\textbf{Question.} In a time-stretch converter a short pulse is chirped in a fibre of length $L_1$, modulated by an RF signal, stretched in a second fibre of length $L_2$ and detected. Mine has 1 km and 9 km of standard fibre at 1550 nm, with double-sideband modulation. Which length limits the RF bandwidth, how does the limit scale, and how short must the pulse be?

\textbf{Answer.} For short pulses the limiting length is $L_1L_2/(L_1+L_2)$, as follows.

\textbf{Premises.} Both fibres are linear and lossless, with the same group-velocity dispersion $\beta_2$ and no higher orders. A length $L$ multiplies the envelope component $e^{-i\omega t}$ by $e^{i\beta_2L\omega^2/2}$, with $t$ the retarded time. The source envelope is $e^{-t^2/2T_0^2}$. A chirp-free modulator multiplies the field by $1+(m/2)\cos\Omega t$, where $m\ll1$ and $f=\Omega/2\pi$ is the \emph{input} RF frequency. The photocurrent is proportional to optical power, and RF power to the square of its RF component.

\textbf{Dimensional analysis.} The products $\beta_2L_1$ and $\beta_2L_2$ are squared times. Reversing the sign of $\beta_2$ conjugates the field and leaves the power unchanged. To first order in $m$, the half-power (3 dB) frequency therefore has the form
\begin{equation}
f_{3\mathrm{dB}}=\frac{F(M,\epsilon)}{\sqrt{|\beta_2|L_1}},\qquad M=1+\frac{L_2}{L_1},\qquad \epsilon=\frac{T_0^2}{|\beta_2|L_1}.
\end{equation}

\textbf{The response.} Without modulation, the field after fibre $j$ is $A_j=T_0q_j^{-1/2}e^{-t^2/2q_j}$, with $q_1=T_0^2-i\beta_2L_1$ and $q_2=q_1-i\beta_2L_2$. Shifting the variable in the Fourier integral shows that the second fibre maps each sideband as
\begin{equation}
A_1(t)e^{\mp i\Omega t}\to A_2(t\mp\beta_2L_2\Omega)\,e^{\mp i\Omega t+i\beta_2L_2\Omega^2/2}.
\end{equation}
With $r=q_1/q_2=1+i\beta_2L_2/q_2$, carrier and sidebands add to
\begin{equation}
A_{\rm out}=A_2(t)\left[1+\frac m2\,e^{i\beta_2L_2r\Omega^2/2}\cos(r\Omega t)\right].
\end{equation}
Write $r=(1+i\eta\,\mathrm{sgn}\,\beta_2)/S$, where
\begin{equation}
S=\frac{M^2+\epsilon^2}{M+\epsilon^2},\qquad \eta=\frac{\epsilon(M-1)}{M+\epsilon^2}.\label{Seta}
\end{equation}
With $\theta=|\beta_2|L_2\Omega^2/2S$ and $x=\Omega t/S$, the normalised power is
\begin{equation}
\frac{|A_{\rm out}|^2}{|A_2|^2}=1+m\,e^{-\eta\theta}\left[\cos\theta\cosh(\eta x)\cos x+\sin\theta\sinh(\eta x)\sin x\right]+O(m^2).
\end{equation}
Each sideband beats with the carrier at $f/S$; call $S$ the stretch. The squared local amplitude of the two beats together, divided by $m^2$, is $e^{-2\eta\theta}[\cos^2\theta+\sinh^2(\eta x)]$. Define the RF power response by the value at the pulse centre:
\begin{equation}
H^2=e^{-2\eta\theta}\cos^2\theta.\label{H}
\end{equation}

For $\epsilon\to0$ we have $S=M$ and $\eta=0$, and $H^2$ first reaches $1/2$ at $\theta=\pi/4$. The input frequency there is
\begin{equation}
\boxed{f_0=\sqrt{\frac{M}{8\pi|\beta_2|L_2}}=\sqrt{\frac{1}{8\pi|\beta_2|}\left(\frac1{L_1}+\frac1{L_2}\right)}}\label{f0}
\end{equation}
and the detector sees $f_0/M$. In this limit the $m^2$ term is $(m^2/8)(1+\cos2x)$, which leaves the fundamental unchanged.

\textbf{Low and high frequency ($\epsilon\to0$).} Here $\theta=(\pi/4)(f/f_0)^2$, so the response starts to fall at fourth order:
\begin{equation}
H^2=1-\frac{\pi^2}{16}\left(\frac f{f_0}\right)^4+\dots\qquad(f\ll f_0).
\end{equation}
Above $f_0$ it oscillates between 0 and 1, with nulls at $\nu_n=f_0\sqrt{4n+2}$, $n=0,1,\dots$ For large $n$ their spacing shrinks as $(2f_0^2/\nu_n)(1-f_0^2/\nu_n^2+\dots)$.

\textbf{Small and large stretch ($\epsilon\to0$).} Put $f_j=(8\pi|\beta_2|L_j)^{-1/2}$ for $j=1,2$. Equation \eqref{f0} becomes $f_0^2=f_1^2+f_2^2$, so
\begin{equation}
f_0=\begin{cases}f_2\left(1+\dfrac{L_2}{2L_1}+\dots\right),&L_2\ll L_1,\\[2ex] f_1\left(1+\dfrac{L_1}{2L_2}+\dots\right),&L_2\gg L_1.\end{cases}
\end{equation}
The shorter fibre sets the limit. The crossover is at $M=2$, where $f_0=\sqrt2f_1$. Lengthening $L_2$ raises the stretch while $f_0$ falls towards the floor $f_1$.

Compared with its two limits $f_1$ and $f_2$, the bandwidth $f_0$ lies above both, following $f_2$ for $L_2\ll L_1$ and levelling off at $f_1$ for $L_2\gg L_1$. The plot shows this against $L_2$ for $\epsilon\to0$, with $L_1$ fixed at 1 km and an assumed dispersion parameter of 17 ps/(nm km) at 1550 nm. Your link, with $L_2$ of 9 km, is only 5.4\% above the floor, so further stretch costs little bandwidth.

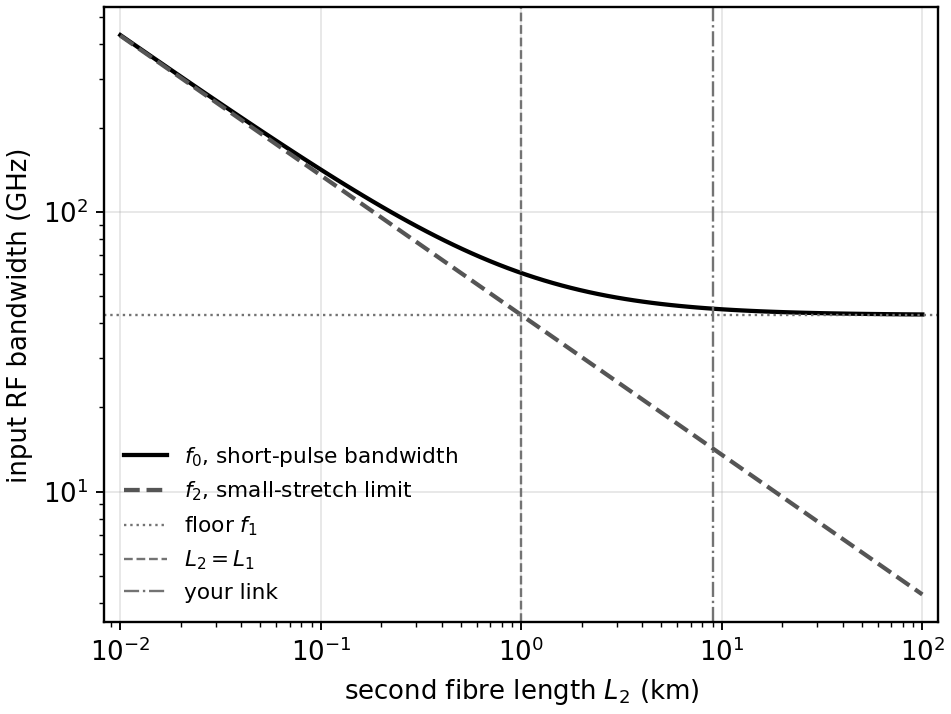

Shortening both fibres raises $f_0$ but narrows the recording window, taken as the full width at half maximum of the power at the modulator, $T_A=2\sqrt{\ln2}\,|q_1|/T_0$. For $\epsilon\ll1$, $|q_1|\simeq|\beta_2|L_1$ and
\begin{equation}
T_Af_0^2\simeq\frac{\sqrt{\ln2}}{4\pi T_0}\,\frac{M}{M-1}.
\end{equation}
At fixed $M$ and $T_0$, doubling the bandwidth quarters the window.

\textbf{Short and long pulses.} By \eqref{Seta}, $\eta$ vanishes at both extremes of $\epsilon$. Put $\theta=\pi/4+\delta$ in \eqref{H}. To first order, $H^2=1/2$ requires $\delta=-\pi\eta/4$, hence $f_{3\mathrm{dB}}=\sqrt S\,f_2\,[1-\eta/2+O(\eta^2)]$. Expanding $S$ and $\eta$ gives
\begin{align}
\epsilon\ll1:&\quad S\simeq M-\frac{M-1}{M}\epsilon^2,& f_{3\mathrm{dB}}&\simeq f_0\left(1-\frac{M-1}{2M}\epsilon\right),\label{short}\\
\epsilon\gg M:&\quad S\simeq1+\frac{M(M-1)}{\epsilon^2},& f_{3\mathrm{dB}}&\simeq f_2\left(1-\frac{M-1}{2\epsilon}\right).
\end{align}
The long-pulse limit is an unstretched link of length $L_2$, with a bandwidth lower than $f_0$ by the factor $\sqrt M$. By \eqref{short}, equation \eqref{f0} applies for $T_0\ll\sqrt{|\beta_2|L_1}$. The stretch crosses over at $\epsilon=\sqrt M$, where $\eta$ peaks and $S=(M+1)/2$ lies halfway between its limits.

\textbf{Numbers.} Model your fibre by an assumed dispersion parameter $D$ of 17 ps/(nm km), and the source by an assumed $T_0$ of 0.2 ps. The results belong to this model. At your wavelength $\lambda$, $\beta_2=-D\lambda^2/2\pi c$ is −21.7 ps$^2$/km.

The stretch $M$ is 10, and $f_0$ is 45.15 GHz, which reaches the detector as 4.52 GHz. The first null is at an input frequency of 63.9 GHz. The floor $f_1$ is 42.84 GHz, and the large-stretch correction raises this estimate to 45.22 GHz. The unstretched link would give $f_2$, or 14.3 GHz. The window $T_A$ is 181 ps.

The pulse must be short compared with 4.66 ps, and the crossover of the stretch, $\epsilon=\sqrt M$, lies at a $T_0$ of 8.28 ps. The assumed pulse has $\epsilon$ equal to 0.00184, so by \eqref{short} its bandwidth lies 0.083\% below $f_0$.